Normal lot shifts in the interval for total overlay variance

Let the overlay error of wafer j in lot i be yᵢⱼ = μ + Lᵢ + eᵢⱼ, with a lots, n wafers per lot, and independent terms of variances σ_L² and σ_e². The lot and within-lot mean squares MS₁ and MS₂ have ν₁ = a − 1 and ν₂ = a(n − 1) degrees of freedom and expectations θ₁ = nσ_L² + σ_e² and θ₂ = σ_e². The total variance σ_T² = σ_L² + σ_e² is estimated by

Q = c₁MS₁ + c₂MS₂, c₁ = 1/n, c₂ = 1 − 1/n.

The modified large-sample limits are

Q − √(Σ Gᵢ²cᵢ²MSᵢ²) and Q + √(Σ Hᵢ²cᵢ²MSᵢ²),

with Gᵢ = 1 − νᵢ/χ²_upper,i and Hᵢ = νᵢ/χ²_lower,i − 1. The chi-square quantiles have cumulative probabilities 1 − α/2 and α/2.

Where normality enters

Put X = ν₁MS₁/θ₁. If σ_e² = 0, the limits reduce to ν₁Q/χ²_upper,1 and ν₁Q/χ²_lower,1. They enclose σ_T² when χ²_lower,1 ≤ X ≤ χ²_upper,1. This event has probability 1 − α if X is chi-square distributed, which normal Lᵢ ensure.

The first correction

Keep eᵢⱼ normal, but give s = Lᵢ/σ_L the density φ(s)[1 + κ(s⁴ − 6s² + 3)/24], where φ is the standard normal density and 0 ≤ κ ≤ 4. Its variance is 1 and its excess kurtosis is κ. The added term is proportional to the fourth derivative of φ, and convolution with a normal density commutes with differentiation. The standardized lot means zᵢ therefore have the same form of density, with κ replaced by

g = κ(nσ_L²/θ₁)².

To first order in g, the joint density is the normal one times 1 + (g/24)Σ(zᵢ⁴ − 6zᵢ² + 3). Since X = Σ(zᵢ − z̄)², the weight exp(−tX) multiplies the normal integral by (1 + 2t)^(−ν₁/2) and changes the variance of each zᵢ to v = 1/a + (ν₁/a)/(1 + 2t). The average of zᵢ⁴ − 6zᵢ² + 3 is then 3(1 − v)², so

E[exp(−tX)] = (1 + 2t)^(−ν₁/2) {1 + (gν₁²/8a)[1 − 1/(1 + 2t)]²}.

Each factor 1/(1 + 2t) adds two degrees of freedom. With F_k and f_k the chi-square distribution function and density, F_k − F_(k+2) = 2f_(k+2) and f_(k+2)(x) = x f_k(x)/k. The distribution function of X thus changes by

ΔF(x) = (gν₁/4a) x f_ν₁(x) [1 − x/(ν₁ + 2)].

At fixed MS₂ both limits increase with MS₁. Let x₊ and x₋ be the values of X at which the lower and upper limits, respectively, equal σ_T² (x₋ = 0 if there is no such value). Normal eᵢⱼ make MS₂ independent of X, so the coverage changes by

ΔC = ⟨ΔF(x₊) − ΔF(x₋)⟩, averaged over MS₂.

Size when lot shifts dominate

Take 20 lots of 5 wafers, a nominal coverage of 95%, an assumed lot share σ_L²/σ_T² of 90% and an assumed κ of 0.5. To first order, coverage falls by 2.32 percentage points. In the limit σ_e² → 0 the fall is 2.43 points, from 95% to 92.6%.

More lots do not remove this error. In that limit, setting x = ν₁ ± ζ√(2ν₁), with ζ the normal quantile at 1 − α/2, and letting a → ∞ gives ΔC → −κζφ(ζ)/2, which does not depend on a.

The coverage to first order in the limit σ_e² → 0 is plotted against the number of lots a, with κ = 0.5 and a nominal coverage of 95% held fixed. It moves further below the nominal value as lots are added and levels off toward the large-a limit of 92.1%.

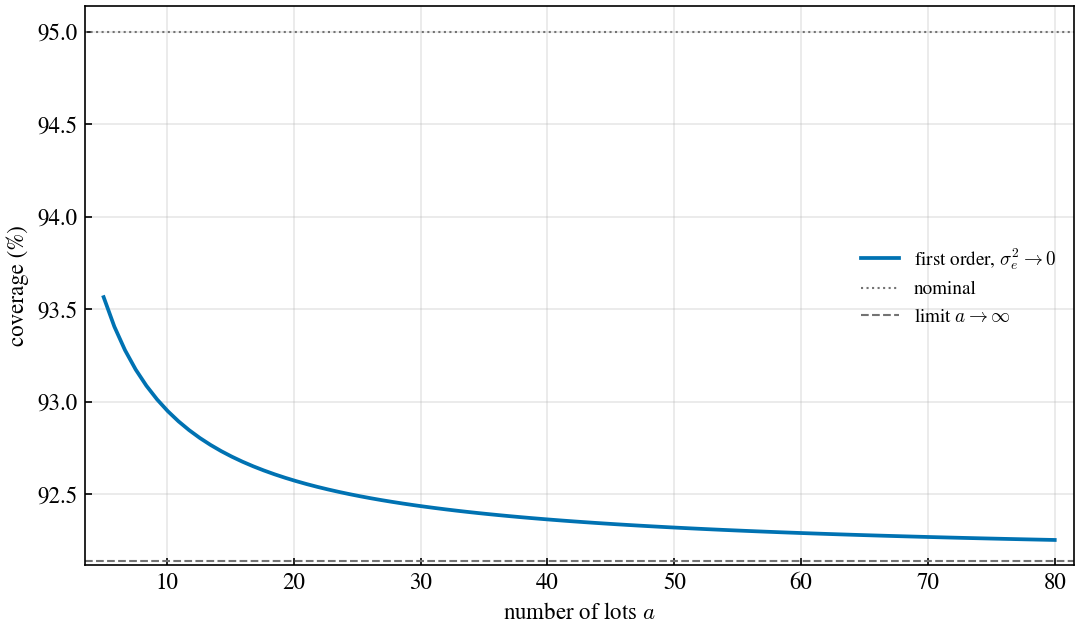

